# Reading the capture-emission map: what moves the threshold, and which way

A model n-channel SiC power MOSFET is stressed at positive gate bias for a time $t_s$. The gate then goes to a fixed recovery bias, and the threshold shift $\Delta V_{th}$ is read after a delay $t_r$. Stress time, delay, gate bias, temperature and the defect population are changed in turn. In which direction does $\Delta V_{th}$ move, and how far?

**The result.** *Each defect charges once the stress time exceeds its capture time $\tau_c$, and discharges once the recovery time exceeds its emission time $\tau_e$. The shift is the integral of a map density $g$ over $\tau_c<t_s$ and $\tau_e>t_r$, and $g$ is minus the mixed derivative of the shift in logarithmic times:*

$$\Delta V_{th}(t_s,t_r)=\int_{-\infty}^{\ln t_s}\!du\int_{\ln t_r}^{\infty}\!dv\;g(u,v),\qquad g(\ln t_s,\ln t_r)=-\frac{\partial^2\Delta V_{th}}{\partial\ln t_s\,\partial\ln t_r}.$$

Times inside logarithms are in seconds, and $\ln$ is the natural logarithm. The comments below are keyed to phrases of this statement.

## "Each defect charges once"

Four premises stand behind these words.

- All defects are empty before stress.
- A defect charged during stress stays charged until recovery begins, and no defect charges during recovery.
- A charged defect holds one captured electron. Its negative charge raises the threshold, so $g\ge 0$.
- The contributions of the defects add.

The two times belong to different conditions: $\tau_c$ is taken at the stress bias and stress temperature $T_s$, $\tau_e$ at the recovery bias and recovery temperature $T_r$. A change made during stress alone therefore moves defects along the capture axis and leaves their emission times as they were.

## "Minus the mixed derivative"

The minus sign comes from the lower limit of the second integral. For continuous, integrable $g$, the first derivative gives

$$\frac{\partial\Delta V_{th}}{\partial\ln t_s}=\int_{\ln t_r}^{\infty}g(\ln t_s,v)\,dv\ \ge 0 .$$

Raising $\ln t_r$ cuts off the lower end of this integral, so the second derivative is $-g(\ln t_s,\ln t_r)$. In words: longer stress adds defects, and a longer delay reduces the number that the added stress can contribute.

## "In logarithmic times"

The density $g$ is a voltage per unit area of the $(\ln\tau_c,\ln\tau_e)$ plane. With decades on both axes, the density per square decade is $(\ln 10)^2 g$, a factor of 5.30. With linear times, the density is $g/(\tau_c\tau_e)$. The integrated shift is the same in all three forms.

## "The shift is the integral"

The mixed derivative by itself does not fix the shift. Adding any $p(t_s)+q(t_r)$ to $\Delta V_{th}$ leaves $g$ unchanged. Two boundary conditions remove this freedom: the shift vanishes for $t_s\to0$ at every $t_r$, and for $t_r\to\infty$ at every $t_s$. The first makes $q$ a constant, the second makes $p$ a constant, and their sum is then zero.

**Change: some defects never discharge.** Let them add a shift $p(t_s)$ to the population described by $g$.

*Reasoning.* The reading rises, but the added part does not depend on the delay, so the map cannot register it.

*Calculation.* The reading rises by $p(t_s)$, the mixed derivative changes by zero, and the integral of the extracted map falls short of the reading by $p(t_s)$.

## A map with numbers in it

To obtain sizes, let both times be thermally activated with a common prefactor $\tau_0$:

$$\tau_c=\tau_0\,e^{E_c/kT_s},\qquad \tau_e=\tau_0\,e^{E_e/kT_r}.$$

The conditions $\tau_c<t_s$ and $\tau_e>t_r$ become $E_c<E_s$ and $E_e>E_r$, with two fronts

$$E_s=kT_s\ln\frac{t_s}{\tau_0},\qquad E_r=kT_r\ln\frac{t_r}{\tau_0}.$$

The model takes a bivariate normal distribution of $(E_c,E_e)$, with means $\bar E_c,\bar E_e$, standard deviations $\sigma_c,\sigma_e$ and correlation $\rho$. If all defects were charged, the shift would be $V_m$. The parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $\tau_0$ | 10⁻¹³ s |
| $V_m$ | 500 mV |
| $\bar E_c$, $\sigma_c$ | 1.0 eV, 0.2 eV |
| $\bar E_e$, $\sigma_e$ | 0.8 eV, 0.2 eV |
| $\rho$ | 0.5 |

With $a=(E_s-\bar E_c)/\sigma_c$ and $b=(E_r-\bar E_e)/\sigma_e$, the emission variable at fixed capture variable $u$ is normal with mean $\rho u$ and variance $1-\rho^2$. One integral remains:

$$\Delta V_{th}=V_m\int_{-\infty}^{a}\frac{e^{-u^2/2}}{\sqrt{2\pi}}\;\frac12\,\mathrm{erfc}\!\left(\frac{b-\rho u}{\sqrt{2(1-\rho^2)}}\right)du .$$

The reference case has $t_s=$ 1000 s, $t_r=$ 1 ms and both temperatures at 300 K. Its fronts lie at $E_s=$ 0.952 eV and $E_r=$ 0.595 eV, and the shift is 148 mV. All voltages below are results of this model.

A ceiling on each effect is available before any integration. When one front moves by $\Delta a$ or $\Delta b$ standard deviations, the strip it sweeps contains at most the whole marginal distribution over that width. The normal density does not exceed $1/\sqrt{2\pi}$, so the shift changes by at most $V_m|\Delta a|/\sqrt{2\pi}$ or $V_m|\Delta b|/\sqrt{2\pi}$.

## "Over $\tau_c<t_s$": ten times the stress time

*Reasoning.* The capture front advances by $kT_s\ln10$ and the emission front stays. Defects are added and none are removed, so the shift rises. The ceiling is 59.4 mV.

*Calculation.* The shift goes from 148 mV to 199 mV, a change of +51.3 mV.

## "And $\tau_e>t_r$": ten times the delay

*Reasoning.* Now the emission front advances by $kT_r\ln10$. Charged defects are removed and none are added, so the shift falls. Since $\sigma_c=\sigma_e$ and $T_s=T_r$, the ceiling on the size is the same.

*Calculation.* The shift becomes 124 mV, a change of −23.9 mV.

## Both times at once: the map appears

*Reasoning.* The two separate effects do not simply add. Consider defects with $\tau_c$ between $t_s$ and $10t_s$ and $\tau_e$ between $t_r$ and $10t_r$. Longer stress with the short delay counts them as gained. With the long delay they have already discharged. The combined change is therefore smaller than the sum of the separate changes by the content of this one cell of the map.

*Calculation.* The combined change is +22.4 mV, whereas the separate changes add up to +27.4 mV. The difference is the cell content,

$$\Delta V_{th}(10t_s,t_r)+\Delta V_{th}(t_s,10t_r)-\Delta V_{th}(10t_s,10t_r)-\Delta V_{th}(t_s,t_r)=\iint_{\text{cell}}g\,du\,dv ,$$

here 5.10 mV. Four readings thus give an average of $g$ without a derivative being taken. Division by $(\ln10)^2$ yields 0.961 mV. The density at the centre of the cell, from the normal distribution, is 0.966 mV; the two agree within 1 %.

## "Its capture time": a higher stress bias

Let a higher positive gate bias during stress lower every capture barrier by an assumed $\delta=$ 0.1 eV, with the recovery bias unchanged.

*Reasoning.* Every $\ln\tau_c$ drops by $\delta/kT_s$. The map slides rigidly towards short capture times, and more of it passes the front, so the shift rises. The same effect follows from multiplying the stress time by $e^{\delta/kT_s}$, here a factor of 47.9. The front moves by $\delta/\sigma_c$ standard deviations relative to the population, which gives a ceiling of 99.7 mV.

*Calculation.* The shift rises to 235 mV, a change of +87.0 mV.

## "Its capture time" again: a hotter stress

Raise $T_s$ from 300 K to 400 K and return to 300 K for recovery.

*Reasoning.* The sign is again positive, since $E_s$ grows and $E_r$ stays. The map, however, does not slide rigidly. Each $\ln(\tau_c/\tau_0)$ is multiplied by the same ratio of temperatures, so defects with high barriers move furthest. The stress time at the old temperature $T$ that would put the front in the same place is

$$t_{eq}=\tau_0\left(\frac{t_s}{\tau_0}\right)^{T_s/T},$$

which is 2.15 × 10⁸ s.

*Calculation.* The shift becomes 380 mV, a change of +232 mV.

## Hot stress and hot recovery: the sign depends on the delay

Now raise both temperatures from 300 K to 400 K. Both fronts advance, one adding charge and the other removing it. The map's marginal distributions can settle the sign.

*Reasoning, short delay.* Before the change, the shift cannot exceed the part of $V_m$ with $E_c<E_s$, which is 203 mV. After it, the shift is at least $V_m$ less the part not yet captured and less the part already able to emit, which is 212 mV. The lower bound after the change exceeds the upper bound before it. The shift therefore rises, whatever the correlation between capture and emission.

*Reasoning, long delay.* Take $t_r=$ 1000 s. The emission front starts above the mean emission barrier and moves further into the tail. After the change, the shift cannot exceed the part of $V_m$ beyond that front, which is 4.70 mV. This lies below the shift before the change, listed in the table, so heating lowers the reading.

*Calculation.*

| Delay | Shift at 300 K | Shift at 400 K | Change |
|---|---|---|---|
| 1 ms | 148 mV | 218 mV | +70.9 mV |
| 1000 s | 17.4 mV | 2.37 mV | −15.1 mV |

The same heating raises one reading and lowers the other. When stress and recovery are heated together, the sign of the change in this model can therefore depend on the delay.

The plot below shows the shift against the delay with stress and recovery both at 300 K or both at 400 K, for a fixed stress time of 1000 s; vertical lines mark the two delays of the table. The hot curve starts higher but falls below the other between these delays, and at the crossing the heating leaves the reading unchanged.

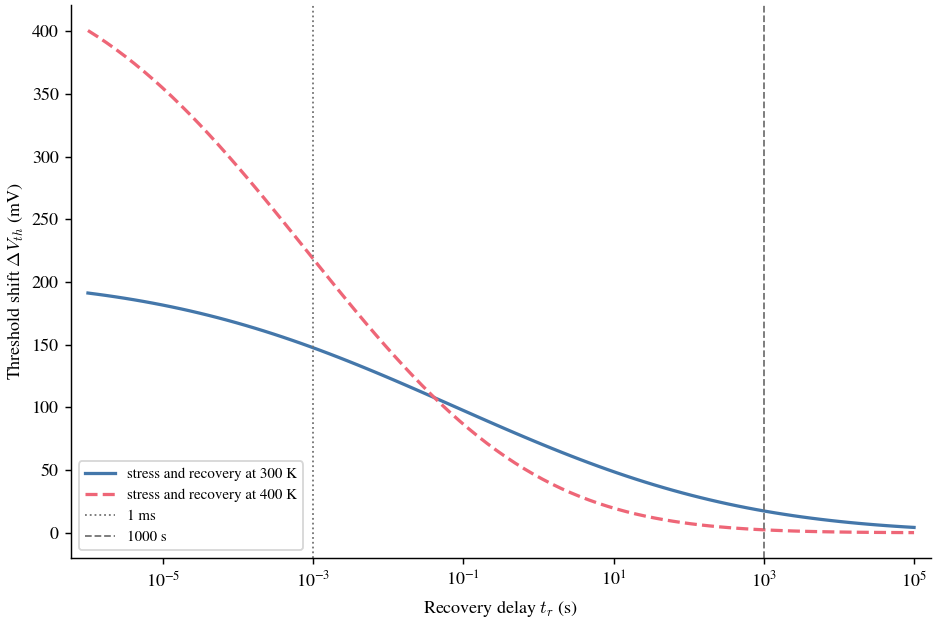

## "A map density": the same marginals, more correlation

Let a different oxide process raise $\rho$ from 0.5 to an assumed 0.8, with both marginal distributions unchanged.

*Reasoning.* Stronger correlation means that defects which capture quickly tend more to emit quickly. The shift counts defects with quick capture and slow emission, and this corner of the map is depleted. The shift falls.

*Calculation.* Write $\varphi_2(u,v;\rho)$ for the standard bivariate normal density,

$$\varphi_2=\frac{1}{2\pi\sqrt{1-\rho^2}}\exp\!\left[-\frac{u^2-2\rho uv+v^2}{2(1-\rho^2)}\right].$$

It obeys $\partial\varphi_2/\partial\rho=\partial^2\varphi_2/\partial u\,\partial v$. Integration over $u<a$, $v>b$ leaves the corner value with a minus sign:

$$\frac{\partial\Delta V_{th}}{\partial\rho}=-V_m\,\varphi_2(a,b;\rho)=-\frac{\sigma_c\sigma_e}{kT_s\,kT_r}\;g(\ln t_s,\ln t_r).$$

The last step uses $g=V_m\varphi_2\,(kT_s/\sigma_c)(kT_r/\sigma_e)$, the change of variables from standardised energies to logarithmic times. The map density at the point of measurement is thus also the sensitivity to correlation, up to a known factor. Integrated from the old $\rho$ to the new one, the change is −15.7 mV.

## "Once" again: exponentials in place of steps

Replace the sharp rule by first-order kinetics. A defect is then charged with probability

$$P=\left(1-e^{-t_s/\tau_c}\right)e^{-t_r/\tau_e}.$$

*Reasoning.* A single defect no longer appears as a point when the mixed derivative is taken. It becomes a spot, so the extracted map is broader than the true one.

*Calculation.* Differentiation gives a product of two kernels,

$$-\frac{\partial^2P}{\partial\ln t_s\,\partial\ln t_r}=K\!\left(\ln\frac{t_s}{\tau_c}\right)K\!\left(\ln\frac{t_r}{\tau_e}\right),\qquad K(z)=e^{z}\exp(-e^{z}).$$

The kernel has unit area, mean $-\gamma$ with Euler's constant $\gamma$, and variance $\pi^2/6$. The total of the map is preserved. Its mean moves to shorter times by $\gamma$ on each logarithmic axis, and its variance on each axis grows by $\pi^2/6$.

Translated to capture energy at 300 K through $E=kT_s\ln(t/\tau_0)$, the mean moves by −14.9 meV. The standard deviation grows from 200 meV to

$$\sqrt{\sigma_c^2+\frac{\pi^2}{6}(kT_s)^2},$$

which is 202.7 meV.